The symmetric Anderson model to second order in U

At each "Predict", try the step before reading on.

1. Premises

Set ħ = kB = 1 and measure energies from the Fermi level. One orbital d, with occupations nσ = dσ†dσ, is coupled to a band of free electrons:

H = Σ ε_k c_kσ†c_kσ + V Σ (c_kσ†dσ + dσ†c_kσ) + Σ εσ(nσ − ½) + U(n↑ − ½)(n↓ − ½).

The band is flat, infinitely wide and half filled, and Δ is πV² times its density of states per spin. The symmetric model has ε↑ = ε↓ = 0 and U ≥ 0. The shifts εσ are probes that act on the orbital and leave the band unchanged.

At U = 0 the orbital has the retarded propagator 1/(ω − εσ + iΔ). Its spectral function is ρ(ω − εσ), where

ρ(x) = Δ/[π(x² + Δ²)],  ρ₀ = ρ(0) = 1/(πΔ).

The expansion parameter is u = Uρ₀ = U/(πΔ).

Let E be the ground-state energy. The spin susceptibility is χs = −∂²E/∂h² with ε↑ = −h and ε↓ = h. The charge susceptibility is χc = −∂²E/∂ε² with ε↑ = ε↓ = ε. Both are taken at zero shift. The self-energy Σ(ω) of the symmetric model is defined by G(ω) = 1/[ω + iΔ − Σ(ω)], and the quasiparticle weight z by 1/z = 1 − ∂ReΣ/∂ω at ω = T = 0.

2. The free orbital

Take U = T = 0 and one spin with shift ε. Integrating the spectral function up to the Fermi level gives

δ(ε) = ⟨n − ½⟩ = −(1/π) arctan(ε/Δ) = −ρ₀ε + O(ε³).

By the Hellmann–Feynman theorem ∂E/∂ε = δ, so the energy changes by −ρ₀ε²/2.

For imaginary time τ > 0 an added electron propagates with

p(τ, ε) = ⟨d(τ)d†⟩ = ∫₀^∞ ρ(x − ε) exp(−xτ) dx.

Since ρ is even, a hole propagates with p(τ, −ε). Write g(τ) = p(τ, 0). Wick's theorem gives the connected density correlation

P(τ, ε) = p(τ, ε) p(τ, −ε).

A perturbation W shifts the ground-state energy in second order by −∫₀^∞ ⟨W(τ)W⟩ dτ, with the connected part of the average understood: the τ integral supplies the energy denominators.

Predict: what does this rule give for W = ε(n − ½)?

It gives −ε² ∫g² dτ, which has to equal −ρ₀ε²/2. Hence

∫₀^∞ g² dτ = ρ₀/2.  (1)

3. The second-order self-energy

Predict: which diagrams survive in the symmetric model?

Each Hartree loop carries the factor ⟨n − ½⟩ = 0. This removes the first order and leaves one second-order diagram, in which the electron excites a particle–hole pair of opposite spin:

Σ(τ) = −U² G₀(τ)² G₀(−τ).

With the Fermi function φ(x) = 1/[exp(x/T) + 1] and 0 < τ < 1/T,

G₀(τ) = −∫ ρ(x)[1 − φ(x)] exp(−xτ) dx,

and G₀(−τ) = −G₀(τ) because ρ is even. Thus Σ(τ) = U²G₀(τ)³. Multiply by exp(iωₙτ), with ωₙ a fermionic Matsubara frequency, integrate from 0 to 1/T, and continue iωₙ to ω + i0:

Σ(ω) = U² ∫ dx₁dx₂dx₃ ρ(x₁)ρ(x₂)ρ(x₃) S/(ω − X + i0).  (2)

Here X = x₁ + x₂ + x₃ and S = (1 − φ₁)(1 − φ₂)(1 − φ₃) + φ₁φ₂φ₃, with φᵢ = φ(xᵢ). The two terms of S come from the two ends of the τ integral.

4. The damping

Predict: how does ImΣ depend on ω at T = 0?

The imaginary part of (2) fixes X = ω, and S requires three energies of the same sign. They fill a triangle of area ω²/2, so the damping starts as ω².

For T > 0 write C(x) = 1/[2cosh(x/2T)], so that

S = 2cosh(X/2T) C(x₁)C(x₂)C(x₃).

At X = ω this weight cuts off each xᵢ exponentially beyond the scale of |ω| and T. To leading order in ω/Δ and T/Δ each ρ therefore becomes ρ₀, and a threefold convolution of C remains.

The Fourier transform of C, with variable λ, is πT sech(πTλ), and the convolution cubes it. Use

sech³y = ½(sech y − d²sech y/dy²).

On transforming back, d²/dy² becomes −ω²/(πT)², so the convolution equals ½(ω² + π²T²)C(ω). The factor 2cosh(ω/2T) cancels C(ω). Including the prefactor −πU²ρ₀³ = −u²/Δ gives

ImΣ(ω) = −u²(ω² + π²T²)/(2Δ).  (3)

5. The quasiparticle weight

At T = 0, reverse the signs of the xᵢ in the second term of S. Both terms then run over positive xᵢ, with the kernel 1/(ω − X) + 1/(ω + X). This kernel vanishes at ω = 0 and has slope −2/X² there. Writing 1/X² = ∫₀^∞ τ exp(−Xτ) dτ factorises the three integrals:

1/z = 1 + 2U²K,  K = ∫₀^∞ τ g³ dτ.  (4)

6. The susceptibilities

Expand E in U at finite shifts. The first order is Uδ↑δ↓, where δσ = δ(εσ). The two spins are independent at U = 0, so the second order is

−U² ∫₀^∞ (δ↑²P↓ + δ↓²P↑ + P↑P↓) dτ,

with Pσ = P(τ, εσ). We need the terms quadratic in the shifts. Put D = ε↑² + ε↓². By (1), the first two terms together contribute −U²ρ₀³D/2.

The third term requires P to order ε². Differentiate p with respect to ε and integrate by parts in x:

∂p/∂ε = ρ(ε) − τp.

At ε = 0 the first derivative is therefore p′ = ρ₀ − τg, and the second is p″ = −τ(ρ₀ − τg). It follows that

P = g² + ε²(gp″ − p′²) = g² − ε²ρ₀(ρ₀ − τg)

to this order.

Predict: insert this into −U²∫P↑P↓ dτ. Does a new integral appear?

None does. By (1) and (4) the part quadratic in the shifts is

U²ρ₀D ∫₀^∞ g²(ρ₀ − τg) dτ = U²ρ₀D(ρ₀²/2 − K).

Its first piece cancels the contribution −U²ρ₀³D/2 found above. Adding the orders U⁰, U¹ and U² leaves

E − E(0) = −(ρ₀/2)[(1 + 2U²K)D − 2uε↑ε↓],

where E(0) is the energy at zero shift. The spin probe has D = 2h² and ε↑ε↓ = −h². The charge probe has D = 2ε² and ε↑ε↓ = ε². With χ₀ = 2ρ₀,

χs/χ₀ = 1 + u + 2U²K,  χc/χ₀ = 1 − u + 2U²K.  (5)

One integral thus fixes the second order of all three static quantities.

7. The integral K

Put t = Δτ and g = f(t)/π, and define

f(t) = ∫₀^∞ exp(−yt)/(1 + y²) dy,  q(t) = −df/dt.

Then f(0) = π/2. Differentiating twice under the integral gives d²f/dt² + f = 1/t, that is, dq/dt = f − 1/t. Equation (1) becomes ∫f² dt = π/2. Introduce

A = ∫₀^∞ t f³ dt,  B = ∫₀^∞ t f q² dt,

so that 2U²K = 2u²A/π. Two relations will determine A.

Predict: which total derivative contains both integrands?

It is

d(t f² q)/dt = f²q − 2t f q² + t f³ − f².

The product t f² q vanishes at both ends, since q grows logarithmically as t → 0, while f ≤ 1/t and q ≤ 1/t². Also ∫f²q dt = f(0)³/3 = π³/24. Integration gives

A − 2B = π/2 − π³/24.  (6)

For the second relation, combine the two functions and substitute v = yt:

q − if = ∫₀^∞ exp(−yt)/(y + i) dy = F(it),

F(s) = ∫₀^∞ exp(−v)/(v + s) dv.

F is analytic for Re s ≥ 0 apart from a logarithm at s = 0, and there |F| ≤ 1/|s|. By Cauchy's theorem the integral of sF³ along the positive imaginary axis equals that along the positive real axis, because the large and small arcs contribute nothing in the limit:

∫₀^∞ t(q − if)³ dt = −∫₀^∞ sF(s)³ ds.

Predict: what follows from the imaginary part?

The right side is real, and Im(q − if)³ = f³ − 3fq². Hence A = 3B. Equation (6) then gives A = 3π/2 − π³/8, and

2U²K = (3 − π²/4)u².

8. The Yamada–Yosida result

Write a = 3 − π²/4 = 0.533. Equations (3) to (5) give, through order u²,

1/z = 1 + au²,
χs/χ₀ = 1 + u + au²,
χc/χ₀ = 1 − u + au²,
ImΣ(ω) = −u²(ω² + π²T²)/(2Δ).

The premises are one orbital, particle–hole symmetry and a wide flat band. The first three lines hold at T = 0, and the last is the leading term for |ω| and T small compared with Δ. Adding the susceptibilities gives χs + χc = 2χ₀/z through this order.

9. The Hartree–Fock transition

Let m = n↑ − n↓. The Hartree–Fock approximation replaces the probe h by h + U⟨m⟩/2. To linear order, therefore,

⟨m⟩ = 2r(h + U⟨m⟩/2),  r(T) = ∫ρ(x)(−dφ/dx) dx,

with r > 0 and r(0) = ρ₀. Its susceptibility 2r/(1 − Ur) diverges at U = 1/r(T), a line that ends at u = 1 for T = 0. At T = 0 the reduced value is

1/(1 − u) = 1 + u + u² + …

Predict: does this series agree with section 8?

It agrees in first order. Its second-order coefficient 1 comes from the terms δ↑²P↓ + δ↓²P↑, which section 6 showed to be cancelled by part of P↑P↓. The coefficient that remains is the smaller number a. The second-order expressions are polynomials and have no singularity at u = 1.

The cancellation that leaves the coefficient a in place of 1 shows when the Hartree–Fock value 1/(1 − u) is plotted against u beside the second-order results of section 8, all at T = 0. The two spin curves start with the same slope, but the Hartree–Fock curve bends away towards its pole at u = 1. At second order the charge response falls over the range shown, and 1/z lies midway between χs/χ₀ and χc/χ₀.

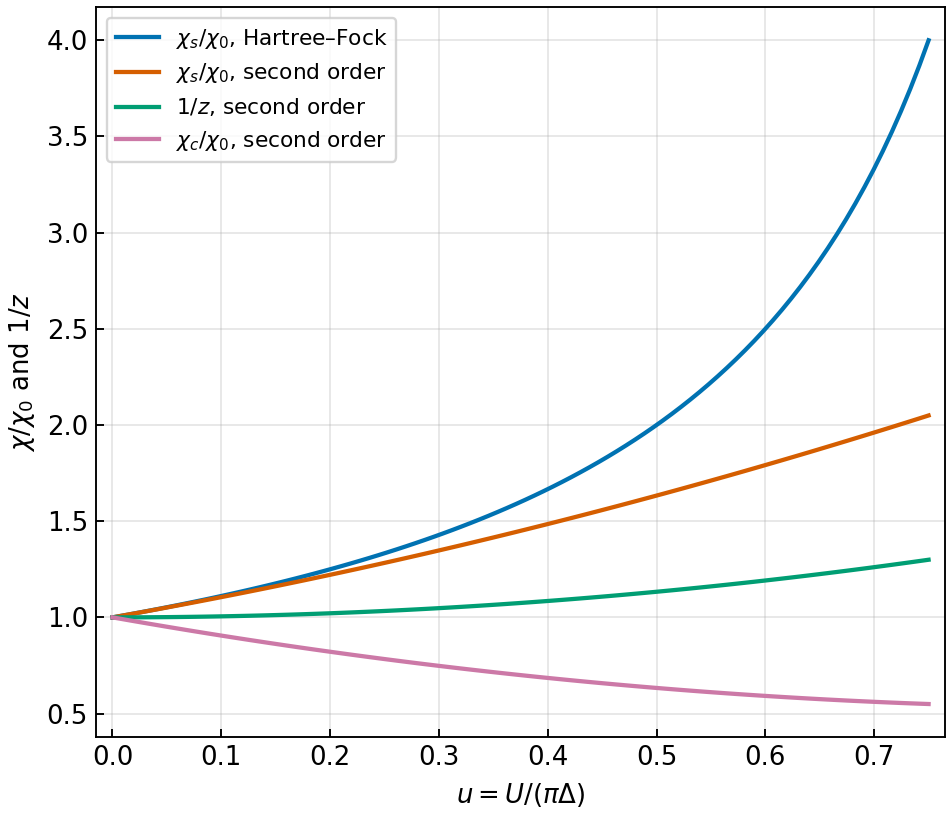

To test the transition beyond a finite order, use the eigenstates of H at zero shift, with energies Eᵢ and Boltzmann probabilities wᵢ. Linear response gives

χs(T) = ∂⟨m⟩/∂h = Σᵢⱼ |mᵢⱼ|² (wᵢ − wⱼ)/(Eⱼ − Eᵢ),

where the fraction means wᵢ/T for equal energies. With y = (Eⱼ − Eᵢ)/2T the fraction equals (wᵢ + wⱼ) tanh(y)/(2Ty). Since tanh(y)/y ≤ 1 and m² ≤ 1,

χs(T) ≤ ⟨m²⟩/T ≤ 1/T.

This bound holds for any U and any size of the band. At every T > 0 it excludes the divergence that Hartree–Fock predicts.

10. Illustration: a model of Mn in Al

Represent a Mn atom in an Al host by one symmetric orbital with the assumed parameters Δ = 0.5 eV and U = 1 eV, so that u = 0.637. The following second-order values belong to this model, not to the measured alloy:

1/z = 1.22, so z = 0.822,
χs/χ₀ = 1.85,
χc/χ₀ = 0.579.

The repulsion enhances the spin response and reduces the charge response. Hartree–Fock gives the larger spin enhancement 2.75.

Restore kB and define the spin-fluctuation temperature Tsf as the temperature at which the Curie value 1/(kB T) of a free moment m = ±1 equals the zero-temperature χs:

kB Tsf = πΔ/(2χs/χ₀) = 0.424 eV.

This is Tsf = 4920 K, against 9110 K at U = 0.

At T = 300 K, where πkB T/Δ = 0.162, the leading term (3) gives −ImΣ(0) = 2.67 meV. The damping of the model by interactions is thus a fraction 0.00535 of its hybridisation width Δ.